## Debye self-energy: limits, scaling and the saturated linewidth

### Conventions and premises

The symbols $\omega$, $\Omega$ and $\omega_D$ denote energies, with $\hbar$ absorbed. Electron energies are measured from the Fermi level, so holes have $\omega<0$. The retarded propagator is $G=1/(\omega-\varepsilon-\Sigma)$, and $\Gamma=2|\mathrm{Im}\,\Sigma|$ is the full width at half maximum of a spectral line across which $\Sigma$ is constant.

The self-energy is taken to lowest order in the phonon propagator. The density of states is constant, with band limits far away and symmetric about the Fermi level, and the coupling function $\alpha^2F(\Omega)$ does not depend on the electron energy. At $T=0$,

$$\Sigma(\omega)=\int_0^\infty\! d\Omega\,\alpha^2F(\Omega)\left[\int_0^{\infty}\!\frac{d\varepsilon}{\omega-\varepsilon-\Omega+i0}+\int_{-\infty}^0\!\frac{d\varepsilon}{\omega-\varepsilon+\Omega+i0}\right],$$

where the two infinite limits are approached together. The energy integrals give

$$\mathrm{Re}\,\Sigma=-\int_0^\infty\! d\Omega\,\alpha^2F\,\ln\left|\frac{\Omega+\omega}{\Omega-\omega}\right|,\qquad |\mathrm{Im}\,\Sigma|=\pi\int_0^{|\omega|}\! d\Omega\,\alpha^2F .$$

The coupling constant is $\lambda=2\int_0^\infty d\Omega\,\alpha^2F/\Omega$. The Debye form $\alpha^2F=\lambda(\Omega/\omega_D)^2$ for $\Omega<\omega_D$, and zero above, satisfies this definition.

### Dimensional analysis

The self-energy is linear in $\alpha^2F$, and $\omega_D$ is the one energy scale of the spectrum. With $x=\omega/\omega_D$ and $u=\Omega/\omega_D$, therefore,

$$\mathrm{Re}\,\Sigma=-\lambda\omega_D\,r(x),\qquad |\mathrm{Im}\,\Sigma|=\frac{\pi\lambda\omega_D}{3}\min(|x|^3,1),$$

with $r(x)=\int_0^1du\,u^2\ln|(u+x)/(u-x)|$. Integration by parts, in which the singular boundary terms at $u=|x|$ cancel, leaves $\int_0^1 du\,u^3/(u^2-x^2)$ as a principal value. The result is

$$r(x)=\frac13\left[x+x^3\ln\left|\frac{x^2-1}{x^2}\right|+\ln\left|\frac{1+x}{1-x}\right|\right].$$

### Energy: shallow, resonant and deep

**Shallow, $|x|\ll1$.** Since $r$ is odd, take $x>0$. Expanding the logarithms gives

$$r=x+\frac{2x^3}{3}\left(\frac13-\ln x\right)+O(x^5).$$

The leading term is $\mathrm{Re}\,\Sigma=-\lambda\omega$. The correction contains a logarithm, so $r$ has no Taylor series at the Fermi level beyond second order. The width is $\Gamma=2\pi\lambda|\omega|^3/(3\omega_D^2)$.

**Deep, $|x|\gg1$.** Expanding the integrand in $u/x$ gives

$$r=\frac{1}{2x}+\frac{1}{9x^3}+O(x^{-5}),\qquad \mathrm{Re}\,\Sigma\simeq-\frac{\lambda\omega_D^2}{2\omega}.$$

The real part decays, while the width stays at its saturated value for every $|x|\ge1$:

$$\boxed{\Gamma_0=\frac{2\pi}{3}\lambda\omega_D}$$

**Crossover.** The two leading forms of $r$ meet at $x=1/\sqrt2$, and those of the width meet at $x=1$. Differentiation gives

$$r'(x)=1+x^2\ln\left|\frac{1-x^2}{x^2}\right| .$$

For $x>1$ this is negative, because $-\ln(1-x^{-2})>x^{-2}$. For $0<x<1$ it vanishes where $\ln[x^2/(1-x^2)]=1/x^2$. The left side rises and the right side falls, so there is one maximum, at $x_m=$ 0.884, with $r(x_m)=$ 0.930. At $x=1$ the function is finite, $r(1)=(1+2\ln2)/3$, but its slope diverges as $\ln(2|1-x|)$.

At what energy does the imaginary part of the self-energy overtake the real part? The magnitudes of both at $T=0$, divided by $\lambda\omega_D$, are plotted against $|x|$, together with the leading shallow and deep forms of the real part, $|x|$ and $1/(2|x|)$, each drawn on its own side of their meeting point. The full curves cross at $|x|=$ 0.951, just below the phonon cutoff; above the cutoff the real part decays while the imaginary part stays constant.

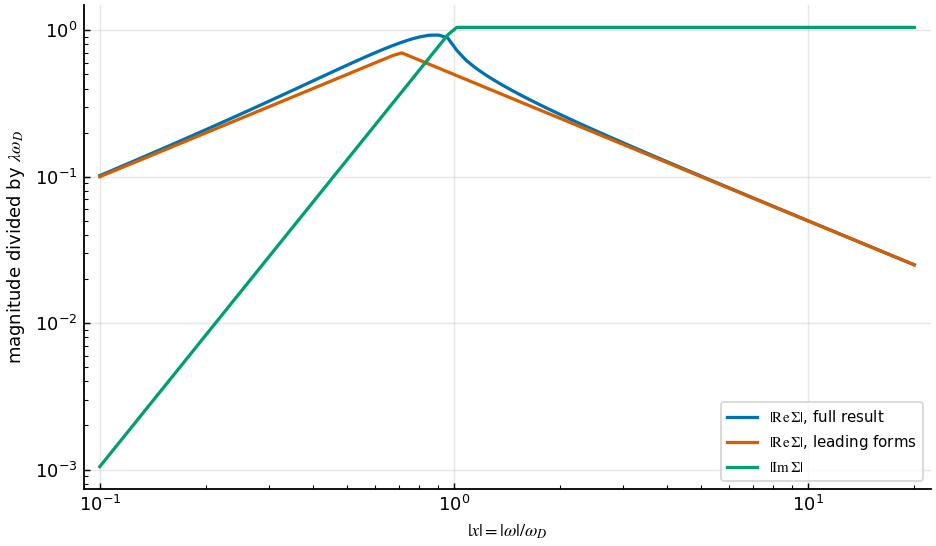

### Coupling strength and phonon energy

Near the Fermi level the pole condition $\omega=\varepsilon-\lambda\omega$ gives $\omega=\varepsilon/(1+\lambda)$. Within the stated premises, the factor is $1-\lambda+\lambda^2-\dots$ for small $\lambda$ and $1/\lambda-1/\lambda^2+\dots$ for large $\lambda$. These forms cross over at $\lambda\sim1$.

A second scale follows from comparing width with energy:

$$\frac{\Gamma}{|\omega|}=\frac{2\pi\lambda}{3}\min\left(x^2,\frac1{|x|}\right).$$

The ratio is largest at $|x|=1$. It reaches unity there when $\lambda=3/(2\pi)=$ 0.477; for smaller $\lambda$, $\Gamma<|\omega|$ at every nonzero energy.

At fixed $\lambda$ and $\omega$, the width grows as $\omega_D$ for $\omega_D<|\omega|$ and falls as $\omega_D^{-2}$ for $\omega_D>|\omega|$. It is therefore greatest at $\omega_D=|\omega|$.

### Shape of the spectrum

Define $\langle\Omega^n\rangle=(2/\lambda)\int_0^\infty d\Omega\,\Omega^{n-1}\alpha^2F$. For any spectrum with an upper cutoff, the deep limits are

$$\Gamma_0=\pi\lambda\langle\Omega\rangle,\qquad \mathrm{Re}\,\Sigma\simeq-\frac{\lambda\langle\Omega^2\rangle}{\omega}.$$

Compare the two-dimensional form $\alpha^2F=(\lambda/\pi)\,\Omega/\sqrt{\omega_D^2-\Omega^2}$ for $\Omega<\omega_D$, which has the same $\lambda$:

| Quantity | Debye, $\Omega^2$ | Two-dimensional form |
|---|---|---|
| $\langle\Omega\rangle/\omega_D$ | $2/3$ | $2/\pi$ |
| $\langle\Omega^2\rangle/\omega_D^2$ | $1/2$ | $1/2$ |
| $\lvert\mathrm{Im}\,\Sigma\rvert$, $\lvert x\rvert\le1$ | $\pi\lambda\omega_D\lvert x\rvert^3/3$ | $\lambda\omega_D(1-\sqrt{1-x^2})$ |
| $\Gamma_0$ | $2\pi\lambda\omega_D/3$ | $2\lambda\omega_D$ |

The leading deep real parts agree, and the saturated widths have the ratio $\pi/3=$ 1.05. At small $|x|$ the two-dimensional width is larger, since it starts as $x^2$. The widths are equal where $|x|(1+\sqrt{1-x^2})=3/\pi$, that is, at $|x|=$ 0.514.

### Temperature and the band bottom

For a hole at the bottom of a band, the density of states vanishes below $\omega$. This leaves the $T=0$ width unchanged, because the final electron energies $\omega+\Omega$ lie above the bottom. The real part involves all band energies, so $r(x)$ does not carry over to the edge.

At temperature $T$, let $\eta=1$ for a hole inside the constant density and $\eta=0$ for one at the bottom. If all states within $\omega_D$ of the hole energy are filled apart from the hole itself, the phonon occupation $n$ enters as $1+n$ for final energies above $\omega$ and as $\eta n$ for those below. With $t=k_BT/\omega_D$,

$$\frac{\Gamma(T)}{\Gamma_0}=1+3(1+\eta)\int_0^1\frac{u^2\,du}{e^{u/t}-1}.$$

For $t\ll1$, the upper limit of $u/t$ may be extended to infinity with an exponentially small error. For $t\gg1$, the occupation is expanded as $t/u-1/2+u/(12t)$. Hence

$$\frac{\Gamma(T)}{\Gamma_0}\simeq
\begin{cases}
1+6(1+\eta)\zeta(3)\,t^3, & t\ll1,\\[4pt]
1+(1+\eta)\left[\dfrac{3t}{2}-\dfrac12+\dfrac1{16t}\right], & t\gg1 .
\end{cases}$$

The leading hot width, $(1+\eta)\pi\lambda k_BT$, does not contain $\omega_D$. It meets $\Gamma_0$ at $t=2/[3(1+\eta)]$, which is $1/3$ inside the band and $2/3$ at its bottom.

### Numbers for a Cu(111) Shockley-state model

The state is modelled by a two-dimensional parabolic band, whose density is constant above its bottom. Scattering is confined to this band. The bulk Debye temperature of Cu, 343 K (compiled value listed by Wikipedia, temperature not stated), sets $\omega_D=k_B\theta_D=$ 29.6 meV. The coupling $\lambda=$ 0.15 and the depth of the bottom, 0.4 eV, are assumed. The depth corresponds to $|x|=$ 13.5, in the saturated regime.

| Model result | Value |
|---|---|
| $\Gamma_0$, Debye form | 9.29 meV |
| $\Gamma_0$, two-dimensional form | 8.87 meV |
| $\Gamma$ at 30 K, Debye form | 9.33 meV |
| $\Gamma$ at 300 K, Debye form | 17.5 meV |
| Thermal crossover at the band bottom | 229 K |

At the higher temperature, the thermally empty fraction at energy $\omega_D$ above the bottom is 6.0 × 10⁻⁷, consistent with the filled-state premise.

For comparison, a wide symmetric band with the same $\lambda$ and $\omega_D$ has a maximum $|\mathrm{Re}\,\Sigma|$ of 4.13 meV, at $|\omega|=$ 26.1 meV. A hole at the assumed depth inside that band has $\mathrm{Re}\,\Sigma=+$0.164 meV. The deep hole is thus broadened by more than it is shifted.